COMPRESSION STIFFNESS OF A THIN BONDED RUBBER DISC

Student: A silicone pad sits under a processor lid, bonded on both faces. Why can't I take its compression stiffness from Young's modulus?

Lecturer: Young's modulus belongs to a body whose sides move freely under uniaxial stress. Bonding sets the in-plane displacement to zero on both faces, so the stress state is different and has to be calculated. Let me state the premises first.

(a) The disc has radius a and thickness h, with h ≪ a. It occupies 0 ≤ r ≤ a and −h/2 ≤ z ≤ h/2.

(b) Lid and chip are rigid, flat and parallel. They approach each other by a small distance δ > 0, and the rubber sticks to both.

(c) The rubber is isotropic and linear, strains are small, and the rim r = a carries no traction.

(d) The compression is held until the stress has stopped changing. G and K are then the relaxed shear and bulk moduli, and the equations are those of static elasticity.

(e) K ≫ G, in such a way that the number

   q = (a/h) √(12G/K)

stays fixed while h/a → 0. This means G/K = q²h²/(12a²), which goes to zero with (h/a)².

With F the compressive force on the lid, the quantity we want is the apparent modulus

   E_a = [F/(πa²)] / (δ/h).

Student: Premise (e) looks contrived. Why tie G/K to the shape?

Lecturer: Because the closing volume has two destinations: it can escape sideways, or it can be absorbed by a volume decrease. Fixing q keeps both in the answer. I will show that when we reach the volume balance.

STEP 1. THE EQUATIONS

Lecturer: Let u(r,z) be the radial displacement and w(r,z) the axial one. Tension is positive in the stress σ, and p is the pressure, positive in compression. With e the strain tensor and θ = div u its trace, where the bold meaning of u here is the whole displacement vector (u, w), Hooke's law reads

   σ = −p I + 2G (e − θI/3),   p = −Kθ.   (1)

The divergence of 2e is ∇²u + ∇θ, again for the vector. Equilibrium, div σ = 0, therefore gives

   −∇p + G∇²u + (G/3)∇θ = 0.

Inserting θ = −p/K turns this into

   (1 + (1/3)G/K) ∇p = G∇²u.   (2)

The radial and axial components of (2) are

   (1 + (1/3)G/K) ∂p/∂r = G { ∂²u/∂z² + ∂/∂r[(1/r) ∂(ru)/∂r] },   (3)
   (1 + (1/3)G/K) ∂p/∂z = G { ∂²w/∂z² + (1/r) ∂/∂r(r ∂w/∂r) }.   (4)

Student: That is two coupled partial differential equations. You will now throw terms away, and I want a reason for each one.

Lecturer: Then we need the sizes. The axial displacement is of order δ. Inside radius r the lid displaces a volume πr²δ, and the cylindrical wall through which it can leave has area 2πrh. The radial displacement is thus of order

   u ~ δa/h.

It varies over the distance h in z, because it vanishes on both faces, and over the distance a in r. In (3) the first term in braces is of order δa/h³ and the second of order δ/(ah). Their ratio is (h/a)², so the second one drops out in the limit. The factor 1 + (1/3)G/K tends to 1 by premise (e). What remains is

   ∂p/∂r = G ∂²u/∂z²,   (5)

and it sets the pressure scale P = Gδa²/h³.

Student: And equation (4)? You can't just forget it.

Lecturer: Its right side is of order Gδ/h². Across the thickness the pressure therefore changes by an amount of order Gδ/h, which is P(h/a)². At leading order p depends on r alone.

STEP 2. THE DISPLACEMENT PROFILE

Lecturer: Since p depends on r alone, (5) can be integrated twice in z at fixed r. The two conditions u = 0 at z = ±h/2 fix both constants:

   u(r,z) = −(1/(2G)) (dp/dr) (h²/4 − z²).   (6)

Differentiating twice in z returns (1/G) dp/dr, as (5) demands. The sign says that rubber moves outward where pressure falls outward. Integrating over the thickness, with

   ∫ (h²/4 − z²) dz = h³/4 − h³/12 = h³/6,

we obtain

   ∫ u dz = −(h³/(12G)) dp/dr.   (7)

This is where the 12 in q comes from.

STEP 3. THE VOLUME BALANCE

Student: Rubber is incompressible. Set θ = 0 and finish.

Lecturer: That would be an extra premise, and we can test what it costs. Keep θ = −p/K and write it out:

   (1/r) ∂(ru)/∂r + ∂w/∂z = −p/K.

Integrate over z. The second term gives w(h/2) − w(−h/2) = −δ, since the faces approach each other. With (7) in the first term,

   −(h³/(12G)) (1/r) d/dr(r dp/dr) − δ = −hp/K.

Changing all signs and collecting the pressure on the left gives

   (h³/(12G)) (1/r) d/dr(r dp/dr) − hp/K = −δ.   (8)

Now compare the absorbed part hp/K with the supplied part δ. For p of order P their ratio is of order Ga²/(Kh²) = q²/12. Setting θ = 0 amounts to q → 0, however large K/G may be taken by itself. A thin enough disc can have K ≫ G and still a q that is not small.

Student: So the shape decides whether the material counts as incompressible.

Lecturer: Shape and modulus ratio together, through q. Multiply (8) by 12G/h³ and define

   κ² = 12G/(Kh²),   so that κa = q.

Then

   (1/r) d/dr(r dp/dr) − κ²p = −κ²Kδ/h.   (9)

STEP 4. THE CONDITION AT THE RIM

Lecturer: Equation (9) is of second order. One condition is that p stays finite at r = 0. The other is p(a) = 0.

Student: Objection. The rim is free of traction, which means σ_rr = 0. That is not p = 0. Besides, your size estimates assumed variation over the distance a, and near the rim things vary over the distance h.

Lecturer: Both points are right, so use a force balance that doesn't need the details there. Take the strip a − b < r < a, where b is a fixed multiple of h. Radial equilibrium reads

   ∂σ_rr/∂r + ∂σ_rz/∂z + (σ_rr − σ_θθ)/r = 0.

Integrate it over the thickness and across the strip. The rim contributes nothing because σ_rr = 0 there. The inner face contributes hp(a − b) at leading order. The remaining terms are the shear on the two bonded faces and the stress difference divided by r.

In the interior, (6) gives a face shear of size (h/2)|dp/dr|, of order Ph/a. In the strip, displacements of order δa/h varying over the distance h give shear and stress differences of order Gδa/h², which is again Ph/a. I take as a premise that the integrals of these stresses over the strip keep that order, corners included. Then

   hp(a − b) ~ b · Ph/a + (bh/a) · Ph/a.

Dividing by h, p(a − b) is of order Pb/a, hence of order Ph/a. This vanishes relative to P as h/a → 0. The leading-order interior pressure therefore satisfies

   p(a) = 0.   (10)

Student: Then the error from the rim is of order h/a, larger than the (h/a)² from the interior.

Lecturer: That is what the two estimates say.

STEP 5. THE PRESSURE

Lecturer: A particular solution of (9) is the constant Kδ/h. The homogeneous equation is the modified Bessel equation of order zero, with solutions I₀(κr) and K₀(κr). The second diverges logarithmically at r = 0 and is excluded. So p = Kδ/h + C I₀(κr), and (10) fixes C:

   p(r) = (Kδ/h) [1 − I₀(κr)/I₀(q)].   (11)

Since I₀ increases with its argument, p is positive inside the disc and falls toward the rim.

STEP 6. THE FORCE

Student: The lid feels σ_zz, not p. Don't swap them without asking.

Lecturer: On a bonded face u = 0 for every r, so the in-plane strains vanish there and ∂w/∂z = θ = −p/K. Equation (1) then gives

   −σ_zz = p + 2G (p/K − (1/3)p/K) = p (1 + (4/3)G/K).   (12)

By premise (e) the bracket tends to 1, and the force is the integral of p:

   F = ∫₀ᵃ 2πr p dr.

The identity d[xI₁(x)]/dx = xI₀(x) yields

   ∫₀ᵃ r I₀(κr) dr = aI₁(q)/κ = a²I₁(q)/q.

Therefore

   F = (Kδ/h) [πa² − 2πa²I₁(q)/(qI₀(q))].

Dividing by πa² and by δ/h gives the result:

   E_a = K f(q),   f(q) = 1 − 2I₁(q)/(qI₀(q)),   q = (a/h) √(12G/K).   (13)

Student: Does f mean anything, or is it just a factor?

Lecturer: It is a fraction of volume. The volume absorbed by compression is ∫ 2πr (hp/K) dr = hF/K. Divide by the supplied volume πa²δ and you get E_a/K = f. The rest, 1 − f, bulges out at the rim. Spread over the rim area 2πah, it gives a mean outward displacement there of

   ū(a) = (1 − f) aδ/(2h).   (14)

STEP 7. THE TWO LIMITS

Student: For small q your formula is one minus something close to one. I don't trust that.

Lecturer: Then subtract the series before taking the limit. They are

   I₀(q) = Σ (q/2)²ⁿ/(n!)²,   2I₁(q)/q = Σ (q/2)²ⁿ/[n!(n+1)!],   n = 0, 1, 2, …

Since 1 − 1/(n+1) = n/(n+1), the difference is

   I₀(q) − 2I₁(q)/q = Σ (q/2)²ⁿ n/[(n!)²(n+1)] = q²/8 + q⁴/96 + …   (15)

The ones have cancelled term by term. Division by I₀ = 1 + q²/4 + … gives

   f(q) = (q²/8) (1 − q²/6 + …).   (16)

With q² = 12Ga²/(Kh²), the leading term is

   E_a → K · 12Ga²/(8Kh²) = 3Ga²/(2h²)   for q → 0.   (17)

The bulk modulus has dropped out: this is the incompressible disc.

Student: And from which side is this limit approached?

Lecturer: From below, for every q > 0. Compare (15) with (q²/8)I₀(q). The coefficient of (q/2)²ⁿ/(n!)² is n/(n+1) in the first and n²/2 in the second. Their ratio is 2/[n(n+1)], equal to 1 for n = 1 and smaller for n > 1. Hence f(q) < q²/8, and E_a lies below 3Ga²/(2h²).

For large q use the representation

   I_n(q) = (1/π) ∫₀^π exp(q cos φ) cos(nφ) dφ.

Because cos φ ≤ 1, it follows that I₁(q) < I₀(q), while both are positive for q > 0. This encloses f:

   1 − 2/q < f(q) < 1.   (18)

So E_a → K for q → ∞.

Student: But a wide sheet compressed without any sideways motion has modulus K + 4G/3. Your limit misses the second term.

Lecturer: Keep the bracket in (12) and multiply it by the uniform pressure Kδ/h, and you recover K + 4G/3. The relative difference is (4/3)G/K, which vanishes under premise (e). The order of limits matters here: first h/a → 0 at fixed q, then q → ∞. In that order the pressure falls to zero near the rim over the length 1/κ = h√(K/(12G)), which remains much longer than h because K ≫ G.

STEP 8. A PAD UNDER A PROCESSOR LID

Student: Give me numbers, and tell me which of them are made up.

Lecturer: Take a model silicone pad with radius a = 15 mm and thickness h = 0.5 mm, compressed by δ = 200 nm. The moduli are assumed parameters: G = 0.3 MPa and K = 1.5 GPa. The results belong to this model pad.

First, the premises. The thickness ratio is h/a = 0.033, and G/K = 2.0 × 10⁻⁴. By (6) the shear strain is largest on the bonded faces at the rim, where it equals (h/(2G))|dp/dr|. From (11) this is 0.029, below 1/20, so I use the small-strain equations.

Next, the shape-and-modulus number:

   q = (a/h) √(12G/K) = 1.47.

Equation (13) then gives

   f(q) = 0.199,
   E_a = K f(q) = 299 MPa.

Student: With the incompressible formula I get 3Ga²/(2h²) = 405 MPa.

Lecturer: That is too high by a factor of 1.36, in line with the bound we proved. In this pad 19.9 percent of the displaced volume is absorbed by compression, and the rest bulges out. Equation (14) gives a mean bulge of 2.40 µm at the rim.

The full result follows the incompressible formula at small q, then falls below it and levels off toward the bulk limit E_a = K. The curves show E_a/K against q, the only parameter on which this ratio depends in (13). The vertical line marks our pad at q = 1.47, where the two curves have already separated.

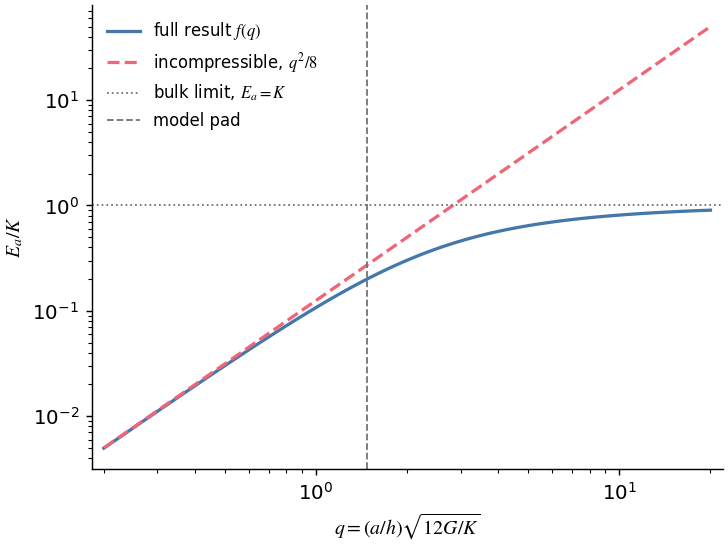

Student: And my first idea, Young's modulus?

Lecturer: For an isotropic solid it is 9G/(3 + G/K) = 0.900 MPa. The bonded pad is stiffer by a factor of 332. The mean pressure on the lid is E_aδ/h = 119 kPa, the pressure at the centre is 229 kPa, and the total force is

   F = πa²E_aδ/h = 84.4 N.